Matthiessen's rule as an upper bound on the mobility

Two scattering mechanisms act on the electrons of an AlGaN/GaN gas. Each of them alone would give a mobility, μ₁ or μ₂. Matthiessen's rule combines the two into

μ_M = 1/(1/μ₁ + 1/μ₂).

This page proves that the mobility μ with both mechanisms present obeys

μ ≤ μ_M,

with equality if and only if τ₁(E)/τ₂(E) is constant over the energies that carry current. Here τ₁ and τ₂ are the relaxation times of the two mechanisms. Two derivations follow, each with its own formula for the shortfall, and then a model gas is worked out in numbers.

1. Premises and conventions

• The electrons fill one subband with isotropic mass m and energy E = ħ²k²/(2m), measured from the subband edge.
• The elementary charge e is positive. The mobility is the drift speed divided by the field strength F, in the limit of a small field.
• Each mechanism relaxes the distribution at a rate 1/τᵢ(E) that depends on the energy and not on the direction of k. Both times are positive.
• The rates add at each energy: 1/τ = 1/τ₁ + 1/τ₂, so τ = τ₁τ₂/(τ₁ + τ₂).
• "Mechanism 1 alone" means the same gas, with the same density and temperature and the same function τ₁(E), but with 1/τ₂ removed.

Let f₀(E) be the Fermi function and f₁ the change linear in the field. With the field along x, the force on an electron is −eF, and the steady Boltzmann equation reads

−eF v_x ∂f₀/∂E = −f₁/τ, so f₁ = −eF τ v_x (−∂f₀/∂E).

In two dimensions the average of v_x² over directions is v²/2 = E/m. The density of states D = m/(πħ²), spin included, is constant. The density is therefore

n = D ∫ f₀ dE = D ∫ E (−∂f₀/∂E) dE,

where the second form follows by partial integration. Summing v_x f₁ over all states and dividing by n gives a drift velocity −(eF/m)⟨τ⟩, hence

μ = (e/m)⟨τ⟩, with ⟨A⟩ = ∫ A(E) E (−∂f₀/∂E) dE / ∫ E (−∂f₀/∂E) dE.

All integrals run from 0 to ∞. The weight in ⟨…⟩ is positive for E > 0 at any temperature above zero, and ⟨1⟩ = 1. The single-mechanism mobilities are μᵢ = (e/m)⟨τᵢ⟩, with the same weight. Both averages ⟨τᵢ⟩ are taken to be finite.

Multiplying by m/e turns the claim into a statement about times:

⟨τ₁τ₂/(τ₁ + τ₂)⟩ ≤ ⟨τ₁⟩⟨τ₂⟩/(⟨τ₁⟩ + ⟨τ₂⟩).

2. First derivation: the spread of a share

This route calculates the difference of the two sides directly. Define

S(E) = τ₁ + τ₂ and r(E) = τ₁/(τ₁ + τ₂).

Dividing numerator and denominator of r by τ₁τ₂ gives r = (1/τ₂)/(1/τ₁ + 1/τ₂). So r is the share of mechanism 2 in the total relaxation rate at energy E. It lies between 0 and 1.

Step 1. Express the three times through S and r:

τ₁ = rS, τ₂ = (1 − r)S, τ = τ₁τ₂/S = r(1 − r)S.

Step 2. Introduce a second average, in which each energy carries the additional weight S:

[A] = ⟨S A⟩/⟨S⟩.

It is again an average with a positive weight, and [1] = 1. The quantities needed become

⟨τ₁⟩ = ⟨S⟩[r],
⟨τ₂⟩ = ⟨S⟩(1 − [r]),
⟨τ⟩ = ⟨S⟩([r] − [r²]).

Step 3. Matthiessen's rule corresponds to the time

τ_M = ⟨τ₁⟩⟨τ₂⟩/(⟨τ₁⟩ + ⟨τ₂⟩).

Since ⟨τ₁⟩ + ⟨τ₂⟩ = ⟨S⟩, this is

τ_M = ⟨S⟩[r](1 − [r]) = ⟨S⟩([r] − [r]²).

Step 4. Subtract:

τ_M − ⟨τ⟩ = ⟨S⟩([r²] − [r]²) = ⟨S⟩[(r − [r])²].

The right side is a positive time multiplied by a variance, so it cannot be negative. Multiplication by e/m gives

μ_M − μ = (e/m)⟨S⟩[(r − [r])²] ≥ 0. (A)

This is the bound, together with the shortfall.

Equality. The variance vanishes if and only if r(E) equals its average at almost all energies with non-zero weight. Because τ₁/τ₂ = r/(1 − r), this is the same as a constant ratio τ₁/τ₂ there. The two times may each vary with energy, provided that they vary in proportion.

A case with two energies. Let the current be carried at two energies with weights P and 1 − P. Let the times be a₁, b₁ at the first energy and a₂, b₂ at the second, where a belongs to mechanism 1 and b to mechanism 2. Formula (A) then becomes

τ_M − ⟨τ⟩ = P(1 − P)(a₁b₂ − a₂b₁)² / [(a₁ + b₁)(a₂ + b₂)⟨S⟩],

with ⟨S⟩ = P(a₁ + b₁) + (1 − P)(a₂ + b₂). For 0 < P < 1 the shortfall is zero exactly when a₁/b₁ = a₂/b₂.

3. Second derivation: least dissipation at a given drift

This route works with the reciprocal mobility. It asks which distribution carries a given drift velocity at the lowest value of a quadratic form.

Step 1. Describe the displaced distribution by a dimensionless function g(E):

f₁ = m V g(E) v_x (−∂f₀/∂E), with ⟨g⟩ = 1.

The condition on g makes V the drift velocity, because the sum of v_x f₁ over the states is nV⟨g⟩. For a gas with relaxation time τ, define the form

Φ[g] = n m V²⟨g²/τ⟩.

The steady solution of section 1 has f₁ proportional to τ v_x (−∂f₀/∂E), so its function is g_s = τ/⟨τ⟩. For it,

Φ[g_s] = n m V²/⟨τ⟩ = n e V²/μ = n e F|V|,

which is the Joule heat per area and time.

Step 2. Show that the steady solution minimises Φ. For any g with ⟨g⟩ = 1 and finite ⟨g²/τ⟩, expand a square:

⟨(g − τ/⟨τ⟩)²/τ⟩ = ⟨g²/τ⟩ − 2⟨g⟩/⟨τ⟩ + ⟨τ⟩/⟨τ⟩² = ⟨g²/τ⟩ − 1/⟨τ⟩.

The left side is not negative. Hence ⟨g²/τ⟩ ≥ 1/⟨τ⟩, and the minimum is reached at g = τ/⟨τ⟩.

Step 3. Apply the same identity to each mechanism alone. With gᵢ = τᵢ/⟨τᵢ⟩,

⟨g²/τᵢ⟩ = 1/⟨τᵢ⟩ + ⟨(g − gᵢ)²/τᵢ⟩.

Step 4. Insert the steady solution of the full problem, g_s = τ/⟨τ⟩. It is an allowed trial function for each mechanism: τ is smaller than τᵢ, so τ²/τᵢ is smaller than τ, and ⟨g_s²/τᵢ⟩ is finite. Since the rates add,

1/⟨τ⟩ = ⟨g_s²/τ⟩ = ⟨g_s²/τ₁⟩ + ⟨g_s²/τ₂⟩.

Using step 3 in both terms and multiplying by m/e gives

1/μ = 1/μ₁ + 1/μ₂ + (m/e)[⟨(g_s − g₁)²/τ₁⟩ + ⟨(g_s − g₂)²/τ₂⟩]. (B)

In (B) the square brackets are ordinary brackets. Both terms inside are non-negative, so 1/μ ≥ 1/μ₁ + 1/μ₂, which is μ ≤ μ_M.

The reason is visible in the formula. Mechanism 1 alone would shape the displaced distribution as g₁, and mechanism 2 alone would shape it as g₂. With both present there is one distribution, g_s. Each mechanism then dissipates at least as much as it would in its own best shape at the same drift velocity.

Equality. Both extra terms vanish if and only if g_s = g₁ = g₂ at almost all energies with non-zero weight. Then τ₁/⟨τ₁⟩ = τ₂/⟨τ₂⟩, and the ratio τ₁/τ₂ is constant. Conversely, if τ₂ = Cτ₁ with a constant C, then τ = Cτ₁/(1 + C), all three functions coincide, and equality holds.

4. What each route assumes

Both routes use the premises of section 1: linear response, relaxation times that depend on energy alone, rates that add, and one common weight for the three mobilities. The last premise matters when a mechanism is "switched off". If removing it also changes the density, the screening or the subband, then the measured single-mechanism mobility need not be the μᵢ of the theorem.

The first route needs the two times as ordinary positive numbers at each energy, because it divides by τ₁ + τ₂ there. It needs no minimum principle and no trial function. In return it gives the shortfall in μ itself, as a variance.

The second route needs a quadratic form that is the sum of two positive forms, and a fixed drift velocity. It does not need both forms to be diagonal in energy. To see this, replace the energies by a finite set of states, g by a column vector, and 1/τᵢ by symmetric positive definite matrices Cᵢ. Let the condition on the drift be bᵀg = 1 with a fixed vector b. For C = C₁ + C₂, or for either matrix alone, completing the square gives

gᵀCg = 1/(bᵀC⁻¹b) + (g − g₀)ᵀC(g − g₀), with g₀ = C⁻¹b/(bᵀC⁻¹b).

The minimum is 1/(bᵀC⁻¹b), which takes the place of the reciprocal mobility. The minimum of a sum is at least the sum of the minima, so

1/(bᵀ(C₁ + C₂)⁻¹b) ≥ 1/(bᵀC₁⁻¹b) + 1/(bᵀC₂⁻¹b).

As an example take b = (1, 1)ᵀ, C₁ with rows (2, 1) and (1, 3), and C₂ with rows (4, −1) and (−1, 1). The left side is 12/5 and the right side is 5/3 + 3/7, which is smaller.

5. A check in closed form

Take a non-degenerate gas and write x = E/(k_BT). The normalised weight is x exp(−x). Let τ₁ = τ₀ be constant and τ₂ = τ₀x.

The single averages are ⟨τ₁⟩ = τ₀ and ⟨τ₂⟩ = 2τ₀, so τ_M = 2τ₀/3. For both mechanisms together, τ = τ₀x/(1 + x), and

⟨τ⟩/τ₀ = ∫ x² exp(−x)/(1 + x) dx.

Writing x²/(1 + x) = x − 1 + 1/(1 + x), the first two terms integrate to zero. The third gives

⟨τ⟩/τ₀ = exp(1) E₁(1), where E₁(1) = ∫ exp(−t)/t dt from 1 to ∞.

The value is 0.5963, against 2/3 from Matthiessen's rule. The mobility is 0.895 of the bound. Formula (A), with r = 1/(1 + x) and [r] = 1/3, gives the difference 0.0703.

The closed-form check extends to τ₂ = λτ₀x with a positive constant λ: the same division gives ⟨τ⟩/τ₀ = 1 − 1/λ + exp(1/λ) E₁(1/λ)/λ², while τ_M = 2λτ₀/(1 + 2λ). The figure plots the resulting ratio μ/μ_M against λ for the non-degenerate gas, with τ₁ = τ₀ held constant, and marks the case λ = 1 worked out above. The ratio stays below 1 throughout, is lowest where the two mechanisms have comparable strength, and approaches 1 where either one dominates.

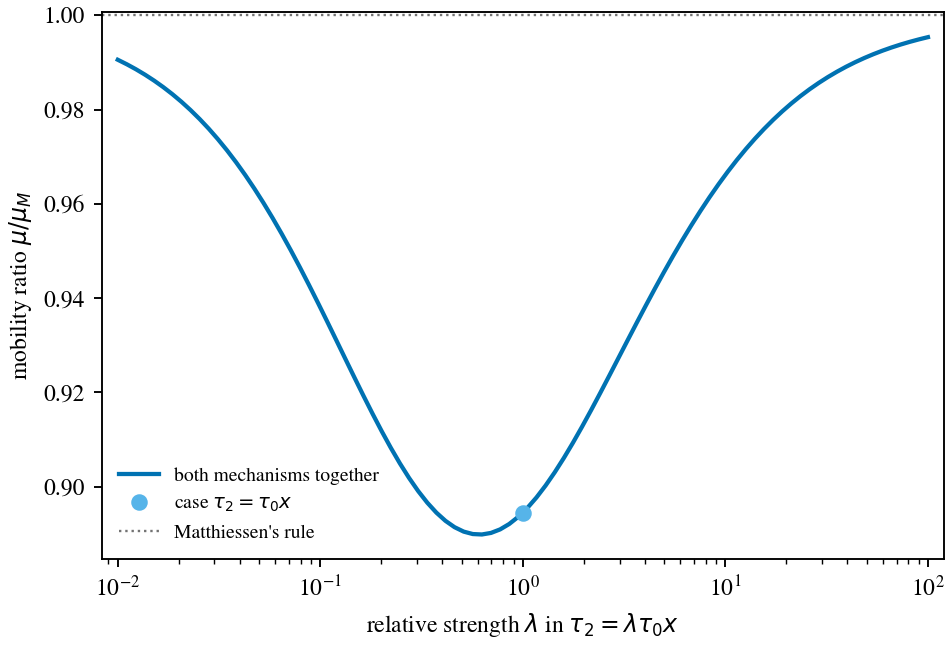

6. A model AlGaN/GaN gas at room temperature

The gas has density n = 10¹² cm⁻² at T = 300 K. The model contains two mechanisms: acoustic phonons (1) and fixed background charge (2). The assumed parameters are

• effective mass m = 0.2 electron masses,
• acoustic deformation potential Ξ = 8 eV,
• width of the layer L = 5 nm,
• density of singly charged background centres N = 10¹⁷ cm⁻³.

Two compiled values for wurtzite GaN enter: the static dielectric constant along c, 10.4 (300 K, Ioffe Institute), and C₃₃ = 398 GPa (Oses 2018). The model uses this dielectric constant for all directions and on both sides of the layer, giving a permittivity ε. It uses C₃₃ as the modulus of all longitudinal modes.

Filling. The density n = D k_BT ln(1 + exp η), with η the Fermi energy divided by k_BT, gives

η = ln[exp(n/(D k_BT)) − 1] = −0.530.

Acoustic phonons. Phonon occupations are set to k_BT/(ħω), and the phonon energy is left out of the energy balance. Absorption and emission together then give a squared matrix element Ξ²k_BT/(C₃₃ × volume) for each bulk mode, times the form factor of the layer. Summing over the wavevector normal to the layer turns the form factor into ∫ψ⁴ dz. For the lowest state of a square well with infinite walls this is 3/(2L). The golden rule yields

1/τ₁ = 3mΞ²k_BT/(2ħ³C₃₃L),

which does not depend on E.

Background charge. Here the electrons are treated as a thin sheet at z = 0, and the centres are uncorrelated and uniform on both sides. A static long-wavelength response of the gas screens each centre. A centre at height z has a potential energy of magnitude

e² exp(−|z|Q)/[2ε(Q + Q_s)], with Q_s = (e²/2ε) dn/dE_F = e²D/[2ε(1 + exp(−η))],

at in-plane wavevector Q. Squaring and summing over the heights gives a factor N/Q. For scattering through an angle θ, Q = 2k sin(θ/2). The golden rule in Born approximation, with the factor 1 − cos θ for the loss of forward velocity, gives

1/τ₂ = N m e⁴/(8πħ³ε²) × ∫ (1 − cos θ)/[Q(Q + Q_s)²] dθ from 0 to 2π.

With φ = θ/2 this becomes

1/τ₂ = N m e⁴ J(a)/(2πħ³ε²Q_s²k), a = 2k/Q_s,
J(a) = ∫ sin φ/(1 + a sin φ)² dφ from 0 to π/2.

The substitution t = tan²(π/4 − φ/2) turns J into Euler's integral for the hypergeometric function:

J(a) = 4/[3(1 + a)²] × ₂F₁(2, 1/2; 5/2; (a − 1)/(a + 1)).

J decreases with a, because its integrand does. Since 1/τ₂ is proportional to J/k, the time τ₂ rises with energy while τ₁ stays constant. Their ratio varies, and the inequality is strict.

Averages. With y² = E/(k_BT), the normalised weight for an integral over y is

w(y) = 2y³ exp(η − y²)/{[1 + exp(η − y²)]² ln(1 + exp η)}.

The screening wavevector is Q_s = 0.269 nm⁻¹. The mobilities are

• acoustic phonons alone: μ₁ = 1.104 × 10⁴ cm²/(V s),
• background charge alone: μ₂ = 2.637 × 10⁴ cm²/(V s),
• Matthiessen's rule: μ_M = 7780 cm²/(V s),
• both together: μ = 6924 cm²/(V s).

The rule exceeds the mobility of this model by 12.4 %. Formulas (A) and (B), evaluated with the same weight, both reproduce the difference.

The next table changes N and keeps everything else fixed, including the screening. Then μ₂ is inversely proportional to N. Mobilities are in cm²/(V s).

N (cm⁻³) | μ₂ | μ_M | μ | μ/μ_M
1.0 × 10¹⁶ | 2.637 × 10⁵ | 1.059 × 10⁴ | 1.026 × 10⁴ | 0.968
1.0 × 10¹⁷ | 2.637 × 10⁴ | 7780 | 6924 | 0.890
1.0 × 10¹⁸ | 2637 | 2128 | 1964 | 0.923

Of these three densities, the middle one has the lowest ratio μ/μ_M.

7. Consequences

Reading the rule backwards. Suppose μ and μ₁ are known, and a mobility for the second mechanism is extracted from

1/μ₂* = 1/μ − 1/μ₁.

The theorem gives 1/μ₂* ≥ 1/μ₂, hence μ₂* ≤ μ₂. The extraction makes the second mechanism look stronger than it is, unless τ₁/τ₂ is constant over the energies that carry current. In the model gas with N = 10¹⁷ cm⁻³, μ₂* is 1.858 × 10⁴ cm²/(V s) instead of 2.637 × 10⁴ cm²/(V s). Because μ₂ is inversely proportional to N at fixed screening, a background density deduced from μ₂* comes out too high by a factor of 1.42.

More than two mechanisms. Combine mechanisms 1 and 2 into one with time τ₁τ₂/(τ₁ + τ₂) and mobility μ₁₂. Applying the theorem to this pair and a third mechanism gives

1/μ ≥ 1/μ₁₂ + 1/μ₃ ≥ 1/μ₁ + 1/μ₂ + 1/μ₃.

Repeating the step extends the bound to any finite number of mechanisms whose rates add.

Low temperature. Keep the density and the functions τ₁(E) and τ₂(E) fixed, with both functions bounded and continuous, and let T tend to zero. The weight then concentrates at the Fermi energy E_F, and each average tends to the value at E_F. The times at one energy satisfy 1/τ = 1/τ₁ + 1/τ₂, so μ tends to μ_M even if τ₁/τ₂ varies with energy elsewhere. 